\section*{The form factor on the Fermi sphere and its limit $-\tfrac{2}{3}E_F$}

\subsection*{Conventions and result}

The conduction electrons of a metal line scatter from ions. In a simple model of the metal the electrons are free, with mass $m$ and energy $\frac{1}{2}\hbar^2k^2/m$, and each ion adds a weak, spherical, local model potential $V(r)$. This $V$ is the screened potential energy of an electron, so it is short-ranged, and attraction means $V<0$. Each ion supplies $Z$ conduction electrons and occupies the volume $\Omega$. With two spin states per wave vector,
\begin{equation}
n=\frac{Z}{\Omega}=\frac{k_F^3}{3\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.
\label{eq:gas}
\end{equation}
The form factor is the Fourier transform of one ion's potential, divided by the volume per ion:
\begin{equation}
v(q)=\frac{1}{\Omega}\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\label{eq:def}
\end{equation}
For $N$ ions at positions $\mathbf R_j$ in the volume $N\Omega$, the matrix element between plane waves $\mathbf k$ and $\mathbf k'=\mathbf k+\mathbf q$ is $v(q)$ times the structure factor $N^{-1}\sum_j e^{-i\mathbf q\cdot\mathbf R_j}$. The form factor thus describes the ion, and the structure factor describes the arrangement.

When both wave vectors lie on the Fermi sphere and enclose the angle $\theta$, then $q=2k_F\sin(\theta/2)$, which runs from 0 to $2k_F$. Let $\eta_l$ be the phase shift of the partial wave $l$ at $k_F$, chosen so that it goes to zero with the strength of $V$. The result to be derived, to first order in the shifts, is
\begin{equation}
v(q)=-\frac{2\pi\hbar^2}{mk_F\Omega}\sum_{l=0}^{\infty}(2l+1)\,\eta_l\,P_l(\cos\theta),
\qquad v(0)=-\frac{2}{3}E_F .
\label{eq:result}
\end{equation}
Here $v(0)$ stands for the limit $q\to0$. The spatial average of the total potential is a separate quantity, which is absorbed in the zero of energy.

\subsection*{Route 1: radial waves and counting of states}

\paragraph{Phase shift from the radial equation.}
Write the radial wave function as $u(r)/r$ and set $U=\frac{2}{\hbar^2}\,mV$. With and without the ion, at the same $k$,
\begin{equation}
u''+\left[k^2-\frac{l(l+1)}{r^2}-U\right]u=0,\qquad
w''+\left[k^2-\frac{l(l+1)}{r^2}\right]w=0 .
\end{equation}
The regular free solution is $w=kr\,j_l(kr)$, which tends to $\sin(kr-l\pi/2)$ at large $r$. Normalise $u$ so that it tends to $\sin(kr-l\pi/2+\eta_l)$. The two equations give
\begin{equation}
\frac{d}{dr}\left(wu'-uw'\right)=U\,w\,u .
\end{equation}
Integrate from 0 to infinity. The bracket vanishes at the origin and tends to $-k\sin\eta_l$ at large $r$, so
\begin{equation}
\sin\eta_l=-\frac1k\int_0^\infty U\,w\,u\,dr .
\end{equation}
To first order in $V$, replace $u$ by $w$ and $\sin\eta_l$ by $\eta_l$:
\begin{equation}
\eta_l=-\frac{2mk}{\hbar^2}\int_0^\infty V(r)\,j_l^2(kr)\,r^2\,dr .
\label{eq:eta}
\end{equation}
An attractive potential therefore gives positive shifts.

\paragraph{Form factor from the shifts.}
The angular integral in Eq.~(\ref{eq:def}) gives
\begin{equation}
v(q)=\frac{4\pi}{\Omega}\int_0^\infty V(r)\,\frac{\sin qr}{qr}\,r^2\,dr .
\end{equation}
Expand $e^{i\mathbf k\cdot\mathbf r}$ and $e^{-i\mathbf k'\cdot\mathbf r}$ in spherical waves and average their product over the directions of $\mathbf r$. Terms with different $l$ drop out by orthogonality. For $|\mathbf k|=|\mathbf k'|=k_F$ this leaves
\begin{equation}
\frac{\sin qr}{qr}=\sum_{l=0}^{\infty}(2l+1)\,j_l^2(k_Fr)\,P_l(\cos\theta).
\label{eq:addition}
\end{equation}
Insert this sum. By Eq.~(\ref{eq:eta}), each radial integral equals $-\hbar^2\eta_l/(2mk_F)$. The prefactor becomes $-(4\pi/\Omega)\,\hbar^2/(2mk_F)$, which is the first part of Eq.~(\ref{eq:result}).

\paragraph{Friedel sum from counting.}
Place the ion at the centre of a large sphere of radius $R$ on which the wave function vanishes. The allowed wave numbers obey
\begin{equation}
kR-\frac{l\pi}{2}+\eta_l(k)=p\pi,\qquad p\ \text{integer}.
\end{equation}
The number of levels up to $k_F$ is a staircase function of $[k_FR-l\pi/2+\eta_l(k_F)]/\pi$. Averaged over an interval $\pi/k_F$ of $R$, the staircase rises by $\eta_l/\pi$ when the ion is inserted at fixed $E_F$. Each level holds $2(2l+1)$ electrons, counting spin and orientation. Neutrality requires the added electrons to compensate the ionic charge $Ze$, hence
\begin{equation}
\frac{2}{\pi}\sum_{l=0}^{\infty}(2l+1)\,\eta_l=Z .
\label{eq:friedel}
\end{equation}

\paragraph{Limit.}
At $\theta=0$ every $P_l$ equals 1. The sum in the form factor is then $\pi Z/2$, and with Eq.~(\ref{eq:gas})
\begin{equation}
v(0)=-\frac{2\pi\hbar^2}{mk_F\Omega}\,\frac{\pi Z}{2}
=-\frac{\pi^2\hbar^2}{mk_F}\,\frac{k_F^3}{3\pi^2}
=-\frac{\hbar^2k_F^2}{3m}=-\frac23E_F .
\end{equation}
The valence has cancelled against the volume per ion: at fixed $E_F$, a larger $Z$ comes with a proportionally larger $\Omega$.

\subsection*{Route 2: scattered wave and linear screening}

\paragraph{Amplitude from the potential.}
Now let a plane wave hit a single ion. The outgoing solution of the Schr\"odinger equation satisfies
\begin{equation}
\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}-\frac{m}{2\pi\hbar^2}\int
\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,V(r')\,\psi(\mathbf r')\,d^3r' .
\end{equation}
Far away, $|\mathbf r-\mathbf r'|$ tends to $r-\hat{\mathbf r}\cdot\mathbf r'$, and the second term becomes $f(\theta)\,e^{ikr}/r$. With $\mathbf k'=k\hat{\mathbf r}$ and $\psi$ replaced by the incident wave under the integral, the first-order amplitude is
\begin{equation}
f(\theta)=-\frac{m}{2\pi\hbar^2}\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r
=-\frac{m\Omega}{2\pi\hbar^2}\,v(q).
\label{eq:born}
\end{equation}

\paragraph{Amplitude from the shifts.}
Far from the ion, the plane wave consists of incoming and outgoing spherical waves:
\begin{equation}
e^{i\mathbf k\cdot\mathbf r}\to\sum_{l=0}^{\infty}(2l+1)P_l(\cos\theta)\,
\frac{e^{ikr}-(-1)^le^{-ikr}}{2ikr}.
\end{equation}
The ion leaves the incoming part unchanged and, by conservation of flux in each $l$, multiplies the outgoing part by a phase factor $e^{2i\eta_l}$. The difference from the plane wave is the scattered wave, so
\begin{equation}
f(\theta)=\sum_{l=0}^{\infty}(2l+1)\frac{e^{2i\eta_l}-1}{2ik}P_l(\cos\theta)
\;\to\;\frac1k\sum_{l=0}^{\infty}(2l+1)\,\eta_l\,P_l(\cos\theta),
\end{equation}
where the arrow keeps the first order in $\eta_l$. Equating this with Eq.~(\ref{eq:born}) at $k=k_F$ gives the first part of Eq.~(\ref{eq:result}). Neither the radial integral (\ref{eq:eta}) nor the expansion (\ref{eq:addition}) was used.

\paragraph{Limit from screening.}
Embed an ion of charge $Ze$ in the electron gas of density $n$, whose own charge is cancelled by a uniform background. In SI units, Poisson's equation for the electron's potential energy reads, in Fourier space,
\begin{equation}
V_q=-\frac{e^2}{\varepsilon_0q^2}\left(Z-\delta n_q\right),
\label{eq:poisson}
\end{equation}
where $\delta n_q$ is the transform of the added electron density. For long wavelengths, equilibrium requires the local kinetic Fermi energy plus $V$ to equal $E_F$. The local density is then proportional to $(E_F-V)^{3/2}$. Its linear change is
\begin{equation}
\delta n_q=-D\,V_q,\qquad D=\frac{3n}{2E_F}.
\label{eq:response}
\end{equation}
Eliminate $\delta n_q$ and divide by $\Omega$:
\begin{equation}
v(q)=-\frac{Ze^2}{\varepsilon_0\Omega\,(q^2+\kappa^2)},\qquad
\kappa^2=\frac{e^2D}{\varepsilon_0}.
\label{eq:screened}
\end{equation}
The bare ion, with $\kappa=0$, would diverge as $q\to0$. The screened one has the finite limit
\begin{equation}
v(0)=-\frac{Z}{\Omega D}=-\frac nD=-\frac23E_F .
\end{equation}
The electronic charge cancels because $\kappa^2$ contains the same factor $e^2/\varepsilon_0$ as the ionic potential. Setting $\theta=0$ in the phase-shift formula now returns the Friedel sum (\ref{eq:friedel}), which this route did not assume.

\subsection*{What each route assumes}

Both routes assume a parabolic band, a local and spherical $V$ of short range, and shifts small enough for first order. Both also treat the electrons as independent particles in the potential $V$.

Route 1 obtains the limit from the counting rule and neutrality. It assumes that the ion's charge is compensated by the averaged change in the number of states below a fixed $E_F$. It needs no law for how the electrons produce $V$.

Route 2 obtains the limit from a response law. It assumes Poisson's equation, a linear density change, and the local relation (\ref{eq:response}) as $q\to0$. The limit survives an additional local interaction. If a term $K\,\delta n_q$ with constant $K$ is added to the right side of Eq.~(\ref{eq:poisson}), elimination gives
\begin{equation}
V_q=-\frac{Ze^2/\varepsilon_0}{q^2(1+KD)+\kappa^2},
\end{equation}
and $K$ drops out at $q\to0$.

\subsection*{Worked check for a model wiring metal}

Take a model wiring metal with assumed values $Z=$ 1 and $E_F=$ 7.0 eV, and let $m$ be the free-electron mass. Then $k_F=$ 13.6 nm$^{-1}$, $\Omega=$ 11.9 \AA$^3$ and $\kappa=$ 18.1 nm$^{-1}$. As a further model assumption, use Eq.~(\ref{eq:screened}) for all $q$ up to $2k_F$. The form factor is then −4.67 eV at $q\to0$ and −1.43 eV at $q=2k_F$.

To extract the shifts, multiply the phase-shift formula by $P_l(x)$ with $x=\cos\theta$ and integrate. Since $\int_{-1}^{1}P_l^2\,dx=2/(2l+1)$,
\begin{equation}
\eta_l=-\frac{mk_F\Omega}{4\pi\hbar^2}\int_{-1}^{1}v\,P_l(x)\,dx
=\frac{Z}{2k_Fa_0}\int_{-1}^{1}\frac{P_l(x)}{g-x}\,dx,\qquad
g=1+\frac{\kappa^2}{2k_F^2},
\end{equation}
where $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ is the Bohr radius. The last column below is the left side of Eq.~(\ref{eq:friedel}) summed up to the given $l$.

\begin{center}
\begin{tabular}{ccc}
$l$ & $\eta_l$ (rad) & electrons counted\\ \hline
0 & 0.822 & 0.524\\
1 & 0.158 & 0.825\\
2 & 0.036 & 0.941\\
3 & 0.009 & 0.981
\end{tabular}
\end{center}

Carried on to higher $l$, the count is 1.00000, in agreement with the assumed $Z$. These are first-order shifts. For $l=0$, the real part of $(e^{2i\eta_0}-1)/(2i)$ is $\sin\eta_0\cos\eta_0=$ 0.499, whereas the linear formula uses $\eta_0=$ 0.822. 

The form factor $v(q)$ is plotted against $q/2k_F$ for $Z=$ 1 and $E_F=$ 7.0 eV, both from Eq.~(\ref{eq:screened}) and from the phase-shift sum cut off after $l=0$, 1 and 2. The $l=0$ term alone is independent of $q$. At $q\to0$ each further term brings the sum closer to the full curve, which starts at $-\frac23E_F$.

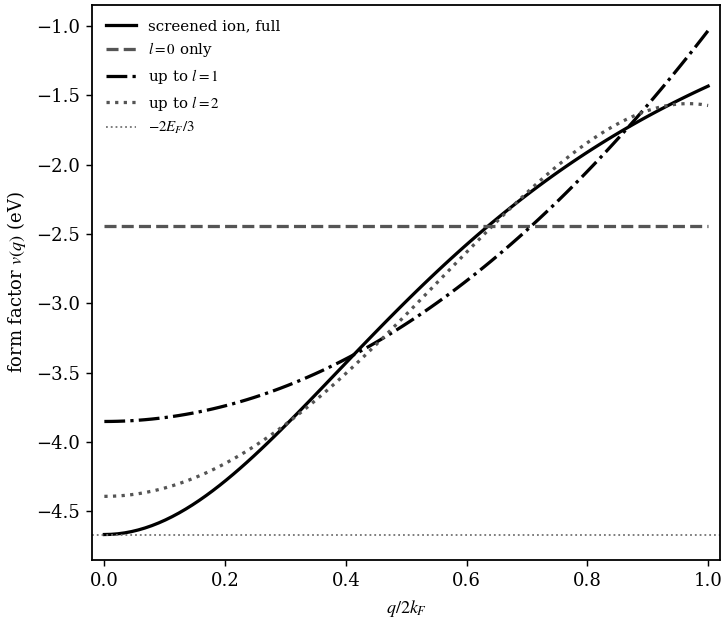

